**Conventions.** Primes denote derivatives with respect to $x$. All coefficients are real, and $\sigma$ is not identically zero. Eigenvalues are defined by $\sigma y''+\tau y'+\lambda y=0$. Cover each solution until you have answered the prediction that precedes it.

## Problem 1: Which coefficients are allowed?

The operator $L=\sigma\,d^2/dx^2+\tau\,d/dx+\rho$ has a polynomial eigenfunction of every degree $n\ge0$. Find the form of $\rho,\tau,\sigma$ and the eigenvalues.

**Predict:** what does the eigenfunction of degree 0 say about $\rho$?

**Solution.** Applied to a constant, $L$ gives $\rho$ times that constant, so $\rho$ is a number. Subtract it from $L$. This shifts every eigenvalue equally and sets $\lambda_0=0$.

Now take monic eigenfunctions.

- Degree one, $y_1=x+c$: the equation reads $\tau=-\lambda_1(x+c)$, so $\deg\tau\le1$.
- Degree two, $y_2=x^2+bx+d$: the equation reads $2\sigma=-\lambda_2y_2-\tau(2x+b)$, so $\deg\sigma\le2$.

For degree $n$, compare the coefficients of $x^n$. The terms $\sigma y''$ and $\tau y'$ contribute $n(n-1)\sigma''/2$ and $n\tau'$. Hence

$$\lambda_n=-n\tau'-\tfrac12n(n-1)\sigma''.$$

These conditions are necessary. The next problems construct the polynomials.

## Problem 2: Find the weight

Find a condition on $w$ that turns $w(\sigma y''+\tau y')$ into a total derivative, and deduce an orthogonality relation.

**Predict:** which total derivative begins with $\sigma w y''$?

**Solution.** Expand the candidate:

$$(\sigma wy')'=\sigma wy''+(\sigma w)'y'.$$

It equals $w(\sigma y''+\tau y')$ for every $y$ if

$$(\sigma w)'=\tau w,\qquad\text{or}\qquad \frac{w'}{w}=\frac{\tau-\sigma'}{\sigma}.$$

On an interval where $\sigma\ne0$ this has a solution without zeros. Multiply the equation for $y_n$ by $wy_m$, exchange $n$ and $m$, and subtract:

$$\big[\sigma w(y_n'y_m-y_ny_m')\big]'=(\lambda_m-\lambda_n)\,w\,y_ny_m .$$

If the bracket vanishes at both ends, the integral of the right side converges and $\lambda_n\ne\lambda_m$, then $\int w\,y_ny_m\,dx=0$.

## Problem 3: Differentiate and count degrees

Define $y_n=w^{-1}(\sigma^nw)^{(n)}$. Show that it is a polynomial, and find when its degree is $n$.

**Predict:** if $q$ is a polynomial, what remains after one derivative of $\sigma^kwq$ once $\sigma^{k-1}w$ is factored out?

**Solution.** Write $\sigma^kw=\sigma^{k-1}(\sigma w)$ and use the weight equation:

$$(\sigma^kwq)'=\sigma^{k-1}w\big[\sigma q'+(\tau+(k-1)\sigma')q\big].$$

The bracket is a polynomial whose degree exceeds that of $q$ by at most one. Start from $q=1$, $k=n$. After $n$ steps, $w$ times a polynomial of degree at most $n$ remains.

At the step that starts from degree $j$, we have $k=n-j$. The coefficient of $x^j$ in $q$ is then multiplied by

$$\tfrac12j\sigma''+\tau'+(n-j-1)\sigma''=\tau'+\tfrac12(2n-2-j)\sigma''.$$

Set $m=n-1-j$. The coefficient of $x^n$ in $y_n$ is therefore

$$\prod_{m=0}^{n-1}\left[\tau'+\tfrac12(n+m-1)\sigma''\right].$$

Problem 1 gives $\lambda_n-\lambda_m=-(n-m)[\tau'+\tfrac12(n+m-1)\sigma'']$. So $y_n$ has degree $n$ precisely when $\lambda_n$ differs from every $\lambda_m$ with $m<n$.

## Problem 4: Prove the Rodrigues formula

Show that $y_n$ from Problem 3 solves $\sigma y''+\tau y'+\lambda_ny=0$.

**Predict:** $u=\sigma^nw$ obeys a first-order equation. How many times must you differentiate it to reach a second-order equation for $u^{(n)}$?

**Solution.** The first-order equation is $\sigma u'=[(n-1)\sigma'+\tau]u$. Differentiate it $n+1$ times. Leibniz's rule terminates because $\sigma'''=\tau''=0$. With $v=u^{(n)}=wy_n$, collecting terms gives

$$\sigma v''+(2\sigma'-\tau)v'=(n+1)\left[\tau'+\tfrac12(n-2)\sigma''\right]v.$$

Add $(\sigma''-\tau')v$ to both sides. The left side becomes $(\sigma v)''-(\tau v)'$. With $v=wy_n$ and the weight equation,

$$(\sigma wy_n)''-(\tau wy_n)'=(\sigma wy_n')'=w(\sigma y_n''+\tau y_n').$$

The right side becomes $[n\tau'+\tfrac12n(n-1)\sigma'']wy_n=-\lambda_nwy_n$. Division by $w$ gives the claimed equation.

Thus, if all $\lambda_n$ are distinct, the Rodrigues formula supplies an eigenpolynomial of every degree.

## Problem 5: Sort by the roots of $\sigma$

Classify the real cases, assuming that all $\lambda_n$ are distinct.

**Predict:** how many root patterns can a nonzero real polynomial of degree at most two have?

**Solution.** There are five: constant, one simple root, two distinct real roots, a double root, and a complex-conjugate pair. A real change $x\to\alpha x+\beta$ with $\alpha\neq0$, and multiplication of the equation by a constant, bring $\sigma$ to the forms below. Write $\tau=t_1x+t_0$ and integrate $w'/w=(\tau-\sigma')/\sigma$:

| $\sigma$ | Weight, up to a factor | Family |
|---|---|---|
| $1$ | $e^{t_1x^2/2+t_0x}$ | Hermite |
| $x$ | $x^{t_0-1}e^{t_1x}$, $x>0$ | Laguerre |
| $1-x^2$ | $(1-x)^{-(t_1+t_0+2)/2}(1+x)^{(t_0-t_1-2)/2}$, $-1<x<1$ | Jacobi |
| $x^2$ | $x^{t_1-2}e^{-t_0/x}$, $x>0$, $t_0\ne0$ | Bessel |
| $1+x^2$ | $(1+x^2)^{t_1/2-1}e^{t_0\arctan x}$ | Romanovski |

For $\sigma=x^2$ and $t_0=0$ the eigenpolynomials are the monomials $x^n$. The substitution $s=ix$ turns $1+x^2$ into $1-s^2$, so the Romanovski family is a real form of the Jacobi family with complex parameters.

## Problem 6: Recognise the graded well

An electron of constant effective mass $m$ moves along $z$ in a model graded semiconductor well. With $u=z/a$ and $\varepsilon=\tfrac12\hbar^2/(ma^2)$, the Scarf II potential energy is

$$V=\varepsilon\left\{[B^2-\kappa(\kappa+1)]\,\mathrm{sech}^2u+B(2\kappa+1)\,\mathrm{sech}\,u\tanh u\right\},$$

where $\kappa>0$ and $B\ne0$. Reduce the Schrödinger equation to one of the five families.

**Predict:** which $\sigma$ should $x=\sinh u$ produce, given that $(dx/du)^2=\cosh^2u$?

**Solution.** Take $\phi=(\mathrm{sech}\,u)^{\kappa}e^{-B\arctan(\sinh u)}$. Then $\phi_u/\phi=-W$ with $W=\kappa\tanh u+B\,\mathrm{sech}\,u$, and

$$\frac{\phi_{uu}}{\phi}=W^2-W_u=\kappa^2+\frac V\varepsilon .$$

Insert $\psi=\phi y$ into $-\psi_{uu}+(V/\varepsilon)\psi=(E/\varepsilon)\psi$:

$$y_{uu}-2Wy_u+\left(\frac E\varepsilon+\kappa^2\right)y=0.$$

With $x=\sinh u$ we have $y_{uu}=(1+x^2)y''+xy'$ and $Wy_u=(\kappa x+B)y'$. Therefore

$$(1+x^2)y''+[(1-2\kappa)x-2B]y'+\left(\frac E\varepsilon+\kappa^2\right)y=0.$$

This is the Romanovski case with $t_1=1-2\kappa$, $t_0=-2B$ and weight

$$w=(1+x^2)^{-\kappa-1/2}e^{-2B\arctan x}.$$

## Problem 7: Find levels and nodes

Find the bound states that the polynomials supply. Evaluate them for the assumed parameters $\kappa$ = 2.6, $B$ = 1, $a$ = 5 nm and $m/m_e$ = 0.07.

**Predict:** does every polynomial solution $y$ give a bound state?

**Solution.** No. Since $\int\psi_n^2\,dz=a\int wy_n^2\,dx$ and the last integrand falls as $|x|^{2n-2\kappa-1}$, normalisation requires $n<\kappa$. Problem 1 gives $\lambda_n=n(2\kappa-n)$, and $E_n/\varepsilon+\kappa^2=\lambda_n$ yields

$$E_n=-\varepsilon(\kappa-n)^2,\qquad 0\le n<\kappa.$$

For $m<n<\kappa$, with $m$ here a degree, $\lambda_n-\lambda_m=(n-m)(2\kappa-n-m)>0$, so each $y_n$ has degree $n$. The boundary bracket $\sigma w(y_n'y_m-y_ny_m')$ falls at least as fast as $|x|^{n+m-2\kappa}$, so these states are orthogonal.

**Predict again:** what changes in the levels if $B$ changes sign?

Nothing changes, because $B$ is absent from $E_n$. It does enter the polynomials. The Rodrigues formula gives

$$y_0=1,\qquad y_1=(1-2\kappa)x-2B,$$

$$y_2=(2\kappa-2)(2\kappa-3)x^2+8B(\kappa-1)x+4B^2+3-2\kappa.$$

Their roots are

$$x_1=-\frac{2B}{2\kappa-1},\qquad x_\pm=\frac{1}{2\kappa-3}\left[-2B\pm\sqrt{\frac{4B^2+(2\kappa-3)^2}{2(\kappa-1)}}\,\right],$$

and the nodes lie at $z=a\,\mathrm{arsinh}\,x$. For this model $\varepsilon$ = 21.8 meV, and the condition $n<\kappa$ admits three degrees:

| State | $E_n$ (meV) | Nodes $z$ (nm) |
|---|---|---|
| $\psi_0$ | −147 | none |
| $\psi_1$ | −55.7 | −2.30 |
| $\psi_2$ | −7.84 | −6.41 and −0.765 |

Energies are measured from the limit of $V$ at large $|z|$. All nodes lie at negative $z$, and the node of $\psi_1$ lies between those of $\psi_2$. Replacing $B$ by $-B$ reflects the potential and the nodes through $z=0$ and leaves the three energies unchanged.

The wavefunctions $\psi_0$, $\psi_1$ and $\psi_2$ cross their own levels zero, one and two times, and every crossing lies to the left of $z=0$ in the asymmetric well. The plot shows $V$ and the three levels for $\kappa$ = 2.6, $B$ = 1, $a$ = 5 nm and $m/m_e$ = 0.07. Each wavefunction is drawn from its level as baseline, with its height scaled separately for visibility.

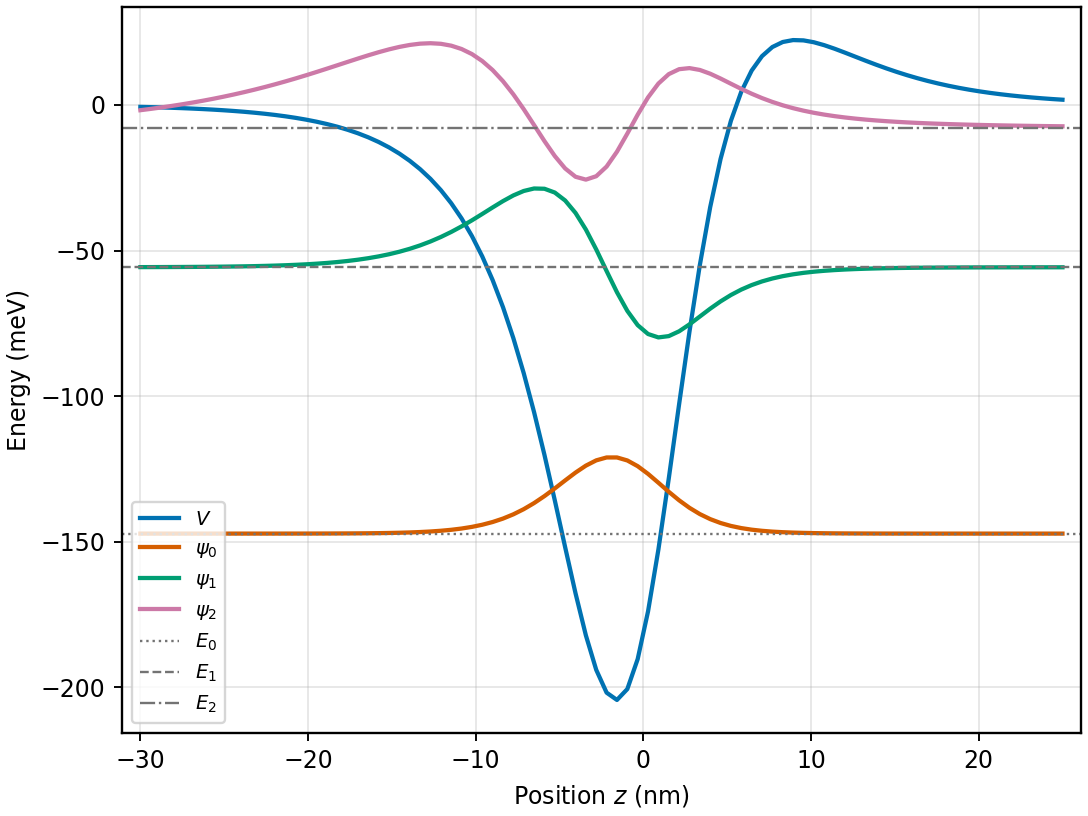

